\section*{Thickness imprint of an adhesive void after grinding}

A silicon wafer is bonded face down to a carrier and thinned from the back. Where the adhesive contains a circular void of radius $a$, the silicon has no support and bends into the void under the grinding pressure. The wheel cuts the bent wafer flat. When the pressure goes, the silicon springs back and the place over the void is thicker than its surroundings. For an isotropic plate the excess at the centre is
\begin{equation}
w_0=\frac{3(1-\nu^2)\,p\,a^4}{16\,E\,h^3},
\label{result}
\end{equation}
where $E$ is Young's modulus, $\nu$ is Poisson's ratio, $h$ is the final thickness over the bonded region and $p$ is the pressure defined below. This guide derives the result twice. At each line marked \textbf{Predict}, stop and write down your answer before reading on.

\section*{From deflection to thickness}

Let $r$ be the distance from the void's axis and $w(r)$ the deflection of the silicon, positive towards the void. Let $p$ be the normal pressure on the ground face in excess of the gas pressure in the void, at the moment when the last material is removed. It is taken as uniform over the void, and it drops to zero when the wheel is lifted. The void is deep enough for the silicon not to touch its floor.

\textbf{Predict.} The wheel leaves a plane face at height $h$ above the bonded face of the silicon. What is the thickness above a point of the void?

The lower face lies at depth $w(r)$ and the upper face at height $h$, so the thickness is
\begin{equation}
t(r)=h+w(r).
\label{thickness}
\end{equation}
The silicon is taken as elastic and free of stress when unloaded. On release its lower face becomes flat again, and the excess $w(r)$ appears as a bump on the upper face. The imprint therefore equals the deflection under load.

An elastic body's equilibrium depends on its present shape and load. The deflection at the last cut thus belongs to the final thickness, whatever thicker stages came before. In computing the bending stiffness, both derivations replace $t(r)$ by the uniform value $h$.

The task is now a plate problem. Outside the void the silicon is held rigidly, so
\begin{equation}
w(a)=0,\qquad w'(a)=0 .
\label{clamp}
\end{equation}
A prime means $d/dr$. The plate, its load and its support are unchanged by rotation about the axis. The linear clamped problem with positive bending energy has one solution, so $w$ depends on $r$ alone. Smoothness at the centre gives $w'(0)=0$.

Measure $z$ from the midplane, positive towards the void. Normals to the midplane stay straight and normal, and the midplane's stretching, which is of second order in $w$, is dropped. The radial displacement is then $-z\,w'$, and the radial and hoop strains are
\begin{equation}
\varepsilon_r=-z\,w'',\qquad \varepsilon_t=-z\,\frac{w'}{r}.
\label{strain}
\end{equation}
With the normal stress $\sigma_z$ neglected in Hooke's law,
\begin{equation}
\sigma_r=\frac{E}{1-\nu^2}(\varepsilon_r+\nu\varepsilon_t),\qquad
\sigma_t=\frac{E}{1-\nu^2}(\varepsilon_t+\nu\varepsilon_r).
\label{hooke}
\end{equation}

\section*{First derivation: balance of forces and moments}

\subsection*{Step 1: the moments}

Define the bending moments per unit length as $M_r=\int\sigma_r z\,dz$ and $M_t=\int\sigma_t z\,dz$, taken from $-h/2$ to $h/2$.

\textbf{Predict.} Which power of $h$ will appear?

The strain supplies one factor $z$ and the lever arm another. Since $\int z^2dz=h^3/12$,
\begin{equation}
M_r=-D\left(w''+\nu\frac{w'}{r}\right),\qquad
M_t=-D\left(\frac{w'}{r}+\nu w''\right),
\label{moments}
\end{equation}
with the bending stiffness
\begin{equation}
D=\frac{E h^3}{12(1-\nu^2)} .
\label{stiffness}
\end{equation}

\subsection*{Step 2: the balances}

Radial equilibrium inside the plate reads
\begin{equation}
\frac{\partial\sigma_r}{\partial r}+\frac{\sigma_r-\sigma_t}{r}+\frac{\partial\tau_{rz}}{\partial z}=0 .
\end{equation}
Multiply by $z$ and integrate through the thickness. The shear stress vanishes on both faces, so integration by parts turns the last term into $-T$, where $T=\int\tau_{rz}\,dz$:
\begin{equation}
\frac{dM_r}{dr}+\frac{M_r-M_t}{r}=T .
\label{momentbalance}
\end{equation}

\textbf{Predict.} Cut out a disc of radius $r$ around the axis. What must $T$ be to hold it in equilibrium?

The pressure pushes the disc towards the void with force $\pi r^2p$. The shear on its rim contributes $2\pi rT$ in the same direction. Their sum is zero, hence
\begin{equation}
T=-\frac{pr}{2}.
\label{shear}
\end{equation}
Insert the moments (\ref{moments}) into (\ref{momentbalance}). The terms with $\nu$ cancel:
\begin{equation}
-D\left(w'''+\frac{w''}{r}-\frac{w'}{r^2}\right)=-\frac{pr}{2}.
\end{equation}
The bracket is a total derivative, which gives
\begin{equation}
\frac{d}{dr}\left[\frac1r\frac{d}{dr}(r w')\right]=\frac{pr}{2D}.
\label{ode}
\end{equation}

\subsection*{Step 3: the integrations}

Integrate once, multiply by $r$ and integrate again:
\begin{equation}
r w'=\frac{p r^4}{16D}+\frac{C_1r^2}{2}+C_2 .
\end{equation}

\textbf{Predict.} Which conditions fix the two constants?

At the centre $rw'=0$, so $C_2=0$. At the rim $w'(a)=0$, so $C_1=-pa^2/(8D)$. The slope is
\begin{equation}
w'=\frac{p}{16D}\,(r^3-a^2r).
\end{equation}
A last integration with $w(a)=0$ yields
\begin{equation}
w(r)=\frac{p\,(a^2-r^2)^2}{64D}.
\label{profile}
\end{equation}
At $r=0$ this is $w_0=pa^4/(64D)$. Substituting (\ref{stiffness}) gives
\begin{equation}
w_0=\frac{12(1-\nu^2)\,p\,a^4}{64\,E\,h^3}=\frac{3(1-\nu^2)\,p\,a^4}{16\,E\,h^3},
\end{equation}
which is the result (\ref{result}).

\section*{Second derivation: least potential energy}

This route uses neither moments nor balances. It starts again from the strains (\ref{strain}) and stresses (\ref{hooke}), and finds the deflection with the least potential energy.

\subsection*{Step 1: the energy}

The elastic energy per unit area is $\frac12\int(\sigma_r\varepsilon_r+\sigma_t\varepsilon_t)\,dz$. With
\begin{equation}
f(r)=w''+\frac{w'}{r}=\frac1r\frac{d}{dr}(r w')
\label{fdef}
\end{equation}
and $D$ as the abbreviation (\ref{stiffness}), it becomes
\begin{equation}
\frac D2\left[f^2-2(1-\nu)\frac{w'w''}{r}\right].
\end{equation}

\textbf{Predict.} What does the second term contribute after integration over the whole void?

The area element $2\pi r\,dr$ cancels the $1/r$, and
\begin{equation}
\int_0^a w'w''\,dr=\frac12\left[w'(a)^2-w'(0)^2\right]=0 .
\end{equation}
It contributes nothing. The potential energy, including that of the load, is
\begin{equation}
\Pi=2\pi\int_0^a\left(\frac D2f^2-p\,w\right)r\,dr .
\label{potential}
\end{equation}

\subsection*{Step 2: everything in terms of $f$}

Two integrations by parts, with the clamped conditions (\ref{clamp}), give
\begin{equation}
\int_0^a w\,r\,dr=-\frac12\int_0^a r^2w'\,dr=\frac14\int_0^a r^2f\,r\,dr .
\label{loadwork}
\end{equation}

\textbf{Predict.} May $f$ be chosen freely?

It may not. Definition (\ref{fdef}) implies
\begin{equation}
\int_0^a f\,r\,dr=a\,w'(a)=0 .
\label{constraint}
\end{equation}
Conversely, a smooth $f$ that satisfies this condition can be integrated to a deflection that is clamped at the rim. Because of (\ref{constraint}), a constant $k$ may be subtracted from $r^2/4$ without changing the load's work:
\begin{equation}
\Pi=2\pi\int_0^a\left[\frac D2f^2-p\left(\frac{r^2}{4}-k\right)f\right]r\,dr .
\end{equation}

\subsection*{Step 3: completing the square}

The integrand, without its factor $r$, equals
\begin{equation}
\frac D2\left[f-\frac pD\left(\frac{r^2}{4}-k\right)\right]^2-\frac{p^2}{2D}\left(\frac{r^2}{4}-k\right)^2 .
\end{equation}

\textbf{Predict.} Which $f$ minimises $\Pi$, and how is $k$ found?

The second term does not contain $f$, and the first is never negative. The minimum is reached where the first bracket vanishes, provided that this $f$ obeys (\ref{constraint}). That requires $a^4/16-ka^2/2=0$, so $k=a^2/8$ and
\begin{equation}
f(r)=\frac pD\left(\frac{r^2}{4}-\frac{a^2}{8}\right).
\label{fmin}
\end{equation}

\subsection*{Step 4: the centre}

The central deflection follows from $f$ without the full profile. Since $w(a)=0$,
\begin{equation}
w_0=-\int_0^a w'\,dr=-\int_0^a\frac{r w'}{r}\,dr=\int_0^a r\,\ln\!\left(\frac ra\right)f\,dr .
\label{centre}
\end{equation}
The boundary term $r w'\ln(r/a)$ vanishes at the rim because the logarithm does, and at the centre because $r w'$ goes to zero as $r^2$. The two integrals needed are
\begin{equation}
\int_0^a r^3\ln\!\left(\frac ra\right)dr=-\frac{a^4}{16},\qquad
\int_0^a r\ln\!\left(\frac ra\right)dr=-\frac{a^2}{4}.
\end{equation}
Therefore
\begin{equation}
w_0=\frac pD\left(-\frac{a^4}{64}+\frac{a^4}{32}\right)=\frac{pa^4}{64D},
\end{equation}
and the value of $D$ turns this into (\ref{result}) once more.

\section*{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The ground face is plane under load, and the silicon returns elastically to a flat lower face.
\item The pressure is normal to the face and uniform over a circular void.
\item The rim neither sinks nor tilts.
\item Normals stay straight and normal, $\sigma_z$ is left out of Hooke's law, and midplane stretching is dropped.
\item The plate is isotropic, and its stiffness is that of a uniform thickness $h$.
\end{itemize}

The first route adds local equilibrium of stresses and the vertical balance of a disc. It needs a deflection with three derivatives, and it uses the rim conditions to fix integration constants.

The second route adds the theorem of least potential energy, which requires a linear elastic plate with $D>0$ and a load that has a potential. The pressure $p$ is held fixed while deflections are compared. The rim conditions enter earlier here: they remove the term with $1-\nu$ and the boundary terms in (\ref{loadwork}).

\section*{Application to a (001) silicon wafer}

Silicon is cubic, so the isotropic premise must be replaced. Take a wafer with a (001) surface and let $x$ and $y$ run along the cube axes in its plane. Setting $\sigma_z=0$ gives $\varepsilon_z=-C_{12}(\varepsilon_x+\varepsilon_y)/C_{11}$, and the in-plane stiffnesses become
\begin{equation}
Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad
Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}},\qquad
Q_{66}=C_{44}.
\end{equation}
Subscripts on $w$ now denote partial derivatives. The strains are $-zw_{xx}$ and $-zw_{yy}$, with shear angle $-2zw_{xy}$. The moments are
\begin{equation}
M_x=-\frac{h^3}{12}(Q_{11}w_{xx}+Q_{12}w_{yy}),\qquad
M_{xy}=-\frac{h^3}{6}Q_{66}w_{xy},
\end{equation}
and $M_y$ follows from $M_x$ by exchanging $x$ and $y$. Combining the moment balances with the vertical balance gives $M_{x,xx}+2M_{xy,xy}+M_{y,yy}=-p$, where subscripts after a comma are derivatives. Hence
\begin{equation}
\frac{h^3}{12}\left[Q_{11}(w_{xxxx}+w_{yyyy})+2(Q_{12}+2Q_{66})w_{xxyy}\right]=p .
\label{cubic}
\end{equation}

\textbf{Predict.} Does the round profile $w=w_0(1-r^2/a^2)^2$ survive the loss of isotropy?

For this profile $w_{xxxx}=w_{yyyy}=24w_0/a^4$ and $w_{xxyy}=8w_0/a^4$. These are constants, so the left side of (\ref{cubic}) is uniform, as the pressure is. The profile also satisfies the clamped conditions. It solves the problem with
\begin{equation}
w_0=\frac{3\,p\,a^4}{16\,M\,h^3},\qquad
M=\frac{3Q_{11}+Q_{12}+2Q_{66}}{4}.
\label{silicon}
\end{equation}
In an isotropic plate $Q_{12}=\nu Q_{11}$ and $Q_{66}=(1-\nu)Q_{11}/2$, so $M=Q_{11}=E/(1-\nu^2)$ and (\ref{result}) returns.

The compiled values $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa (Oses 2018) give $M=155$ GPa. They also give $0<Q_{12}<Q_{11}$ and $Q_{66}>0$. The bending energy is then positive for every nonzero curvature, and the clamped solution is unique.

Take a final thickness of 50 micrometres, a void radius of 0.5 mm and an assumed pressure of 0.1 MPa. Equation (\ref{silicon}) gives a model imprint of $w_0=60.4$ nm. The same void and pressure at smaller final thicknesses give the following.

\begin{center}
\begin{tabular}{cc}
Final thickness (micrometres) & Central excess (nm)\\
\hline
50 & 60.4\\
40 & 118\\
30 & 279
\end{tabular}
\end{center}

In all three rows the excess is less than a hundredth of the thickness.

\textbf{Predict.} What is the excess averaged over the void's area: one half, one third or one quarter of $w_0$?

The average is
\begin{equation}
\frac{2}{a^2}\int_0^a w_0\left(1-\frac{r^2}{a^2}\right)^2r\,dr=\frac{w_0}{3},
\end{equation}
which is 20.1 nm for the first row.

\textbf{Predict.} Suppose that a central excess of 100 nm is allowed at a final thickness of 50 micrometres and the same pressure. By which power of the allowed excess does the permitted void radius grow?

Solving (\ref{silicon}) for the radius gives the power $1/4$:
\begin{equation}
a_{\max}=\left(\frac{16\,M\,h^3\,w_0}{3\,p}\right)^{1/4}.
\end{equation}
In this model the permitted radius is 0.567 mm. Doubling the allowed excess enlarges it by the factor $2^{1/4}$, whereas doubling a void's radius multiplies its imprint by 16.

Final thicknesses of 50, 40 and 30 micrometres are compared in the plot by their central excess as a function of void radius, from equation (\ref{silicon}) at a pressure of 0.1 MPa. The lines are parallel on the logarithmic axes, and the thinner the silicon, the higher its line. The radius at which the excess reaches the allowed 100 nm therefore shrinks, from 0.567 mm at 50 micrometres to 0.387 mm at 30 micrometres.

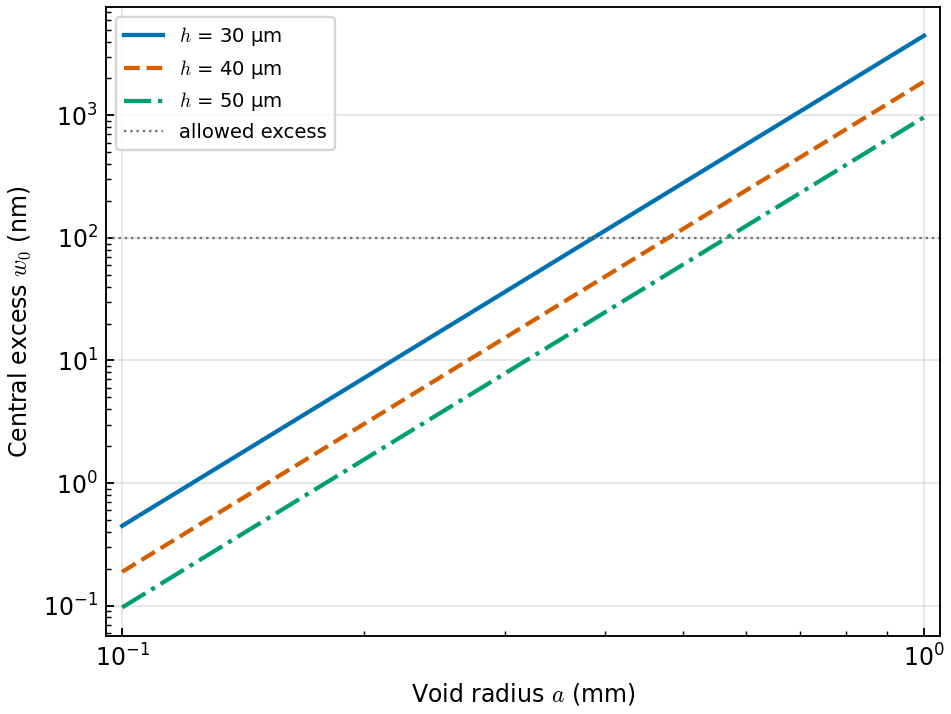

